\section*{Side walls and the pinning voltage: what moves it, and by how much?}

\subsection*{The question}

A model pinned photodiode in silicon has a taper. Its n region is 500 nm wide at the narrow cut and 1000 nm wide at the wide cut. Grounded p$^+$ silicon touches it above, below and on both sides. The model has these assumed parameters: thickness $d=500$ nm, uniform donor density $N_d=5 \times 10^{16}\ \mathrm{cm^{-3}}$, relative permittivity 12, and built-in voltage $V_{bi}=0.9$ V.

Predict the sign and size of the change in pinning voltage when one thing changes and the rest stays fixed:
\begin{enumerate}
\item[A.] the cut moves from the wide end to the narrow end;
\item[B.] the donor density rises by 10\%;
\item[C.] the thickness rises by 10\%;
\item[D.] each side wall moves inward by 25 nm;
\item[E.] the built-in voltage rises by 50 mV.
\end{enumerate}
For B to E, also predict what happens to the difference in pinning voltage between the two cuts.

\subsection*{Conventions and premises}

The potential $\phi$ is zero in the grounded p$^+$ silicon. A neutral n region at reverse bias $V$ then has the potential $V+V_{bi}$. The pinning voltage $V_{pin}$ is the bias at which this potential equals the maximum of $\phi$ in the fully depleted region:
\begin{equation}
U \equiv V_{pin}+V_{bi}=\phi_{max}.
\end{equation}

The p$^+$ silicon is an equipotential up to the junction, so depletion on the p side is left out. Mobile charge in the depleted n region is left out too. The taper is evaluated locally: each cut is treated as a rectangle of constant width $w$, and the second derivative of $\phi$ along the length is dropped. With $\epsilon$ the absolute permittivity and $q$ the elementary charge, each cut obeys
\begin{equation}
\frac{\partial^2\phi}{\partial x^2}+\frac{\partial^2\phi}{\partial y^2}=-\frac{qN_d}{\epsilon},
\qquad |x|<\frac{w}{2},\quad 0<y<d,
\end{equation}
with $\phi=0$ on all four sides.

\subsection*{The result we need}

Without side walls, the solution is the parabola $qN_d\,y(d-y)/(2\epsilon)$. It vanishes at the top and bottom, but not at $x=\pm w/2$. To cancel it there, expand it in sines:
\begin{equation}
y(d-y)=\frac{8d^2}{\pi^3}\sum_{k=0}^{\infty}\frac{\sin(n\pi y/d)}{n^3},\qquad n=2k+1.
\end{equation}
Each function $\sin(n\pi y/d)\cosh(n\pi x/d)$ satisfies Laplace's equation and vanishes at the top and bottom. Subtracting these functions with the right weights gives
\begin{equation}
\phi=\frac{qN_d}{2\epsilon}\left[y(d-y)-\frac{8d^2}{\pi^3}\sum_{k=0}^{\infty}
\frac{\sin(n\pi y/d)\cosh(n\pi x/d)}{n^3\cosh(n\pi w/2d)}\right].
\end{equation}

The maximum lies at the centre. To see this, note first that $\phi\ge0$ by the maximum principle, since its Laplacian is negative and its boundary value is zero. Now take the right half of the rectangle. The derivative $\partial\phi/\partial x$ satisfies Laplace's equation there. It is zero on the symmetry line, the top and the bottom, and it is not positive on the side wall, where $\phi$ comes down to zero. It is therefore not positive anywhere in that half. The same argument holds in the other three directions.

At the centre $\sin(n\pi/2)=(-1)^k$. With $r=w/d$,
\begin{equation}
U=U_0F(r),\qquad U_0=\frac{qN_dd^2}{8\epsilon},
\end{equation}
\begin{equation}
F(r)=1-\frac{32}{\pi^3}\sum_{k=0}^{\infty}\frac{(-1)^k}{(2k+1)^3\cosh[(2k+1)\pi r/2]}.
\end{equation}
$U_0$ is the value without side walls, and $1-F$ is the fraction of it that the side walls remove. Here $U_0=2.36$ V.

\subsection*{Two exponents that do the reasoning}

Define the response exponents
\begin{equation}
S_w=\frac{\partial\ln U}{\partial\ln w}=\frac{rF'(r)}{F(r)},\qquad
S_d=\frac{\partial\ln U}{\partial\ln d}=2-S_w .
\end{equation}
The second equality follows from $U\propto d^2F(w/d)$. Differentiating the series gives
\begin{equation}
F'(r)=\frac{16}{\pi^2}\sum_{k=0}^{\infty}\frac{(-1)^k\tanh[(2k+1)\pi r/2]}{(2k+1)^2\cosh[(2k+1)\pi r/2]}.
\end{equation}
The terms alternate in sign. Their magnitudes fall with $k$, because $\tanh(nz)/n$, $1/n$ and $1/\cosh(nz)$ all fall with $n$ for $z>0$. The sum has the sign of its first term, so $F'>0$ and $S_w>0$: a wider region has a higher pinning voltage.

Turning the rectangle by a right angle exchanges $w$ and $d$ and leaves the central potential unchanged. This has two consequences. First, $S_d$ at a ratio $r$ equals $S_w$ at $1/r$, so $S_d>0$ as well. Second, the two exponents are equal for a square. Since they add up to 2, each equals 1.

The curves of $S_w$ and $S_d$ against $w/d$ cross at the square, which is the shape of the narrow cut. Towards wider regions $S_w$ falls towards 0 and $S_d$ rises towards 2, so at the wide cut, with $w/d=2$, the thickness already matters much more than the width. Both exponents depend only on the ratio $w/d$, so the curves hold for any doping.

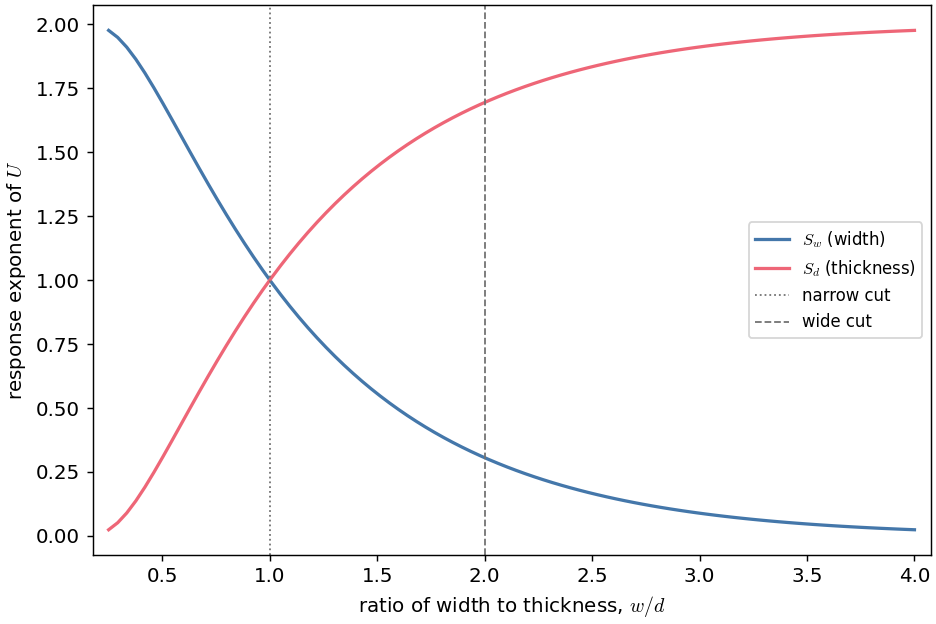

The narrow cut is a square. The wide cut has $r=2$, and the series gives its exponents:

\begin{center}
\begin{tabular}{lcc}
 & narrow cut & wide cut\\ \hline
$w$ (nm) & 500 & 1000\\
$F$ & 0.589 & 0.911\\
$U$ (V) & 1.389 & 2.146\\
$V_{pin}$ (V) & 0.489 & 1.246\\
$S_w$ & 1 & 0.306\\
$S_d$ & 1 & 1.69
\end{tabular}
\end{center}

\subsection*{First by reasoning}

\textbf{A. From the wide to the narrow cut.} The side walls come closer to the centre, so $V_{pin}$ falls. For the size, integrate $S_w$ over $\ln w$. Replacing $S_w$ by the mean of its two end values gives
\begin{equation}
U_{narrow}\approx U_{wide}\,2^{-(S_{w,wide}+S_{w,narrow})/2}.
\end{equation}
The estimated fall is 0.781 V.

This sign sets the direction of drift. In the fully depleted taper, the central potential rises towards the wide end. An electron has potential energy $-q\phi$, so it is pushed towards the wide end.

\textbf{B. More donors.} $U$ is proportional to $N_d$, and $F$ contains no doping. $U$ therefore rises by 10\% at both cuts. In volts, the wide cut gains more because its $U$ is larger. Relative to $V_{pin}$ itself, the narrow cut gains more: $V_{pin}$ is $U$ minus a fixed $V_{bi}$, and this subtraction takes a larger share of the smaller $U$. The difference between the cuts grows by 10\%.

\textbf{C. A thicker region.} $V_{pin}$ rises, since $S_d>0$. To first order,
\begin{equation}
\Delta U\approx S_d\,U\,\frac{\Delta d}{d}.
\end{equation}
The wide cut has both the larger $S_d$ and the larger $U$, so it gains more. The difference between the cuts grows.

\textbf{D. Side walls moved inward.} The width falls by twice the movement $s$ of one wall, and $V_{pin}$ falls:
\begin{equation}
\Delta U\approx -S_w\,U\,\frac{2s}{w}.
\end{equation}
The narrow cut has the smaller $U$, but a larger $S_w$ and a smaller $w$. The product $S_wU/w$ is 2.78 mV/nm at the narrow cut and 0.656 mV/nm at the wide cut. The narrow cut loses more, so the difference between the cuts grows, although both pinning voltages fall.

\textbf{E. A higher built-in voltage.} $U$ is fixed by charge and geometry. The same $U$ now contains more $V_{bi}$, so $V_{pin}$ falls by 50 mV at both cuts. The difference between the cuts stays the same.

\subsection*{Then by calculation}

Now insert the changed parameters into $U=U_0F(w/d)$ and subtract the starting value. The sums run from $k=0$ to $k=12$. Their terms alternate and shrink, so the error is smaller than the first omitted term. That term is below one microvolt in $U$ for every case here.

For change A, the calculated fall in $V_{pin}$ is 0.758 V, against the estimate of 0.781 V.

For the other changes, each entry is the change in $V_{pin}$ in volts, with the estimate first and the calculated value second:

\begin{center}
\begin{tabular}{lcccc}
 & \multicolumn{2}{c}{narrow cut} & \multicolumn{2}{c}{wide cut}\\
Change & estimate & calculated & estimate & calculated\\ \hline
B. donors up & $+0.139$ & $+0.139$ & $+0.215$ & $+0.215$\\
C. thickness up & $+0.139$ & $+0.131$ & $+0.364$ & $+0.367$\\
D. walls inward & $-0.139$ & $-0.147$ & $-0.033$ & $-0.036$\\
E. $V_{bi}$ up & $-0.050$ & $-0.050$ & $-0.050$ & $-0.050$
\end{tabular}
\end{center}

All signs agree with the reasoning, and each estimate lies within one tenth of the calculated change. B and E have no first-order error, because $U$ is linear in $N_d$ and $V_{pin}$ is linear in $V_{bi}$. C and D differ from their estimates because $U$ is not linear in $d$ or $w$.

In case B, the relative rise of $V_{pin}$ is 28.4\% at the narrow cut and 17.2\% at the wide cut. Both exceed the rise in doping, as the subtraction of $V_{bi}$ requires.

\subsection*{What happens to the taper}

The difference between the two pinning voltages starts at 0.758 V. It responds as follows:

\begin{center}
\begin{tabular}{lc}
Change & change in the difference (V)\\ \hline
B. donors up & $+0.076$\\
C. thickness up & $+0.236$\\
D. walls inward & $+0.111$\\
E. $V_{bi}$ up & 0
\end{tabular}
\end{center}

Changes C and D both increase the difference, but they do so in opposite ways. The thicker region raises both pinning voltages and raises the wide one more. The inward walls lower both and lower the narrow one more. The sign of the change in the difference therefore does not tell C from D; the sign of the shift at either cut does.

To answer a new question of this kind, start with the ratio $w/d$. At $w=d$, a small relative change in width and the same relative change in thickness have equal effects on $U$. At $w=2d$, the thickness has the larger effect, with an exponent of 1.69 against 0.306. Then subtract $V_{bi}$, which turns the response of $U$ into the response of $V_{pin}$.